SOLUTION KEY
Thermodynamic factor in Fick's first law for a regular solution

QUESTION

Aluminium (A) and gallium (B) share the group III sublattice of a model AlGaAs crystal at 900 °C. Aluminium is the solute and fills the fraction y of the sublattice sites. Its flux relative to the lattice is J = −M C dμ/dx, with M kB T = Dt. The regular-solution energy is W per site.

(a) Derive the intrinsic diffusivity D from the free energy.
(b) Derive it again from atomic jumps, without the chemical potential of the solute.
(c) Find the dilute limit and the compositions where D vanishes.
(d) Evaluate D and J for the model data given below.
(e) State what each derivation assumes.

CONVENTIONS

The site density n₀ is uniform and constant, so C = n₀ y. The temperature T is uniform. D is defined by J = −D dC/dx. Dt is the tracer diffusivity of aluminium in a crystal of uniform composition y, and it may depend on y. Energies are per atom or per site. A positive W raises the energy of the mixture above that of the separated components.

(a) FIRST DERIVATION: FREE ENERGY

Let NA aluminium and NB gallium atoms fill N = NA + NB sites. The regular-solution free energy is

G = NA gA + NB gB + W NA NB / N + kB T [NA ln(NA/N) + NB ln(NB/N)],

where gA and gB depend on temperature but not on composition.

The chemical potential of aluminium is μ = ∂G/∂NA at fixed NB. The interaction term gives

∂(W NA NB/N)/∂NA = W NB/N − W NA NB/N² = W (NB/N)² = W(1 − y)².

The entropy term gives kB T [ln y + 1 − NA/N − NB/N] = kB T ln y. Therefore

μ = gA + kB T ln y + W(1 − y)²,
dμ/dy = kB T/y − 2W(1 − y).

Insert this into the flux law, with dy/dx = (1/n₀) dC/dx and C/n₀ = y:

J = −M C (dμ/dy)(dy/dx) = −M y (dμ/dy) dC/dx.

Comparison with J = −D dC/dx gives

D = M y dμ/dy = M [kB T − 2W y(1 − y)].

With M kB T = Dt,

D = Dt [1 − 2W y(1 − y)/(kB T)].

(b) SECOND DERIVATION: ATOMIC JUMPS

Step 1. Energies. Each sublattice site has z neighbour sites on the same sublattice, with pair energies εAA, εAB and εBB. Define

a = z εAA/2, b = z εBB/2, W = z [εAB − (εAA + εBB)/2].

Then z εAB = a + b + W. For random mixing, the pair energy per site is

e(y) = a y² + (a + b + W) y(1 − y) + b(1 − y)²
= a y + b(1 − y) + W y(1 − y).

The bonds of one aluminium atom to its neighbours have the mean energy

EA(y) = 2a y + (a + b + W)(1 − y).

Subtraction gives

EA − e = a + W(1 − y)².

The arsenic atoms form a fixed background. Their bonds to an aluminium atom add a constant, which is included in the saddle energy below.

Step 2. Vacancies. Let a small fraction v of the sublattice sites be vacant. Adding a vacancy at fixed NA and NB increases N by one. The total pair energy has the form (quadratic in NA and NB)/N, so its derivative with respect to the number of vacancies is −e. The mixing entropy contributes kB T ln v. The vacancy chemical potential is therefore

μV = kB T ln v − e(y).

Sources and sinks hold μV uniform, hence

v = exp[(μV + e(y))/(kB T)].

Step 3. Net flux. Consider neighbouring lattice planes 1 and 2, a distance λ apart, with x increasing from 1 to 2. An aluminium atom has p neighbour sites in the next plane. It jumps into a vacant one at the rate ν exp[−(Es − EA)/(kB T)], where ν and the saddle energy Es are the same for both directions. A plane holds n₀λ sites per area, so

J = n₀ λ p ν exp[−Es/(kB T)] × B,
B = y₁ v₂ exp[EA(y₁)/(kB T)] − y₂ v₁ exp[EA(y₂)/(kB T)].

Take out the factor v₁v₂:

B = v₁ v₂ [f(y₁) − f(y₂)], with f(y) = (y/v) exp[EA/(kB T)].

Steps 1 and 2 give

f(y) = y exp[(a − μV + W(1 − y)²)/(kB T)],
df/dy = f [1/y − 2W(1 − y)/(kB T)].

With y₂ − y₁ = λ dy/dx, to first order in the gradient,

B = −λ v² (df/dy) dy/dx
= −λ v exp[EA/(kB T)] [1 − 2W y(1 − y)/(kB T)] dy/dx.

Step 4. Tracer. Label some of the aluminium atoms in a crystal of uniform y. Now v and EA are equal in both planes, and the labelled fraction alone varies. The same jump count gives

Dt = λ² p ν v exp[−(Es − EA)/(kB T)].

Step 5. Result. Substituting B and Dt into J gives

J = −n₀ Dt [1 − 2W y(1 − y)/(kB T)] dy/dx.

Since n₀ dy/dx = dC/dx,

D = Dt [1 − 2W y(1 − y)/(kB T)],

in agreement with part (a).

(c) LIMITS

Dilute solute. As y → 0, the bracket tends to 1 and D tends to the dilute value of Dt.

Spinodal. Let g = G/N. Its second derivative with respect to y is

g″ = kB T/[y(1 − y)] − 2W,

so D = Dt y(1 − y) g″/(kB T). For Dt > 0 and 0 < y < 1, D vanishes exactly where g″ = 0, which is the spinodal condition. Its solutions are

y = ½ [1 ± √(1 − 2kB T/W)].

They are real for W ≥ 2kB T. Between two distinct solutions D is negative, and the solute flows towards higher concentration.

For 0 < W < 2kB T there is no spinodal composition at this temperature. Because y(1 − y) ≤ ¼, the ratio D/Dt is then at least 1 − W/(2kB T), which is positive.

(d) NUMBERS FOR THE MODEL

Data: T = (900 + 273.15) K = 1173.15 K and y = 0.3. The aluminium fraction falls by 0.02 over 10 nm in the +x direction, and this gradient is taken at the stated y. Assumed parameters are W = 0.02 eV, Dt = 10⁻¹⁸ cm²/s at this composition, and n₀ = 2.2 × 10²² cm⁻³.

Thermal energy: kB T = 0.101 eV.
Thermodynamic factor: D/Dt = 0.917.
Intrinsic diffusivity: D = 9.17 × 10⁻¹⁹ cm²/s.
Flux: J = 4.03 × 10⁸ cm⁻² s⁻¹, in the +x direction.

Here W is below 2kB T = 0.202 eV, so this model has no spinodal composition at 900 °C.

A second model, with an assumed W = 0.25 eV, exceeds that threshold. Its D vanishes at y = 0.281 and y = 0.719. At y = ½ its ratio D/Dt is −0.236, and the negative sign means flow up the concentration gradient.

These values belong to the two models with their assumed parameters.

D/Dt is plotted against the aluminium fraction y at 900 °C for both models and for the threshold W = 2kB T. The curve for W = 0.02 eV stays positive at all compositions, and the threshold curve touches zero at y = ½. The curve for W = 0.25 eV is negative between its two zeros, the spinodal compositions.

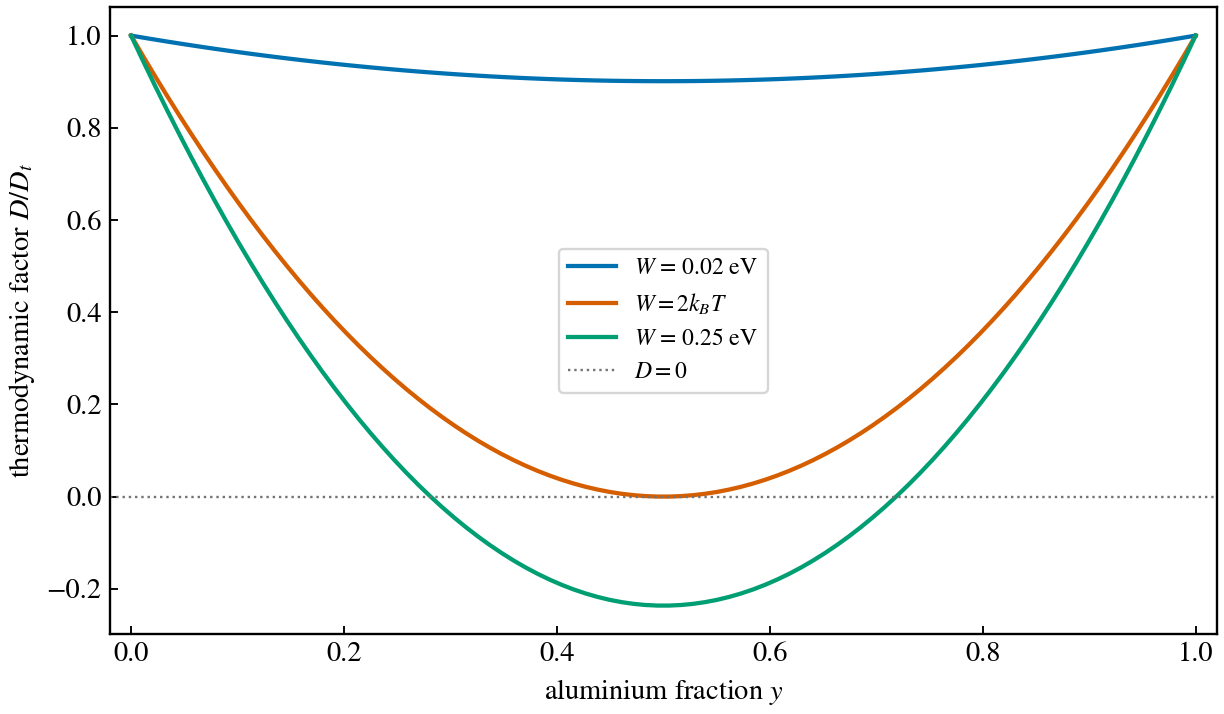

(e) WHAT EACH ROUTE ASSUMES

Both routes take T and n₀ as uniform, W as independent of composition, and local energies without strain or composition-gradient terms.

The free-energy route further assumes:
• local equilibrium, so that μ is a function of the local y;
• a solute flux driven by the solute's own chemical-potential gradient, without a cross term;
• the relation M kB T = Dt at the local composition.
It needs no jump mechanism.

The jump route further assumes:
• random mixing with mean pair energies for all z neighbours;
• dilute vacancies in local equilibrium at a uniform μV;
• uncorrelated jumps, with the same ν and Es for forward and reverse jumps;
• a composition change between adjacent planes small enough for the first-order expansion.

The jump route does not assume M kB T = Dt. Its bracket equals (y/kB T) dμ/dy, with μ from part (a), so its flux can be written J = −(Dt/kB T) C dμ/dx. Under the premises of the jump route, M = Dt/(kB T) is therefore a result.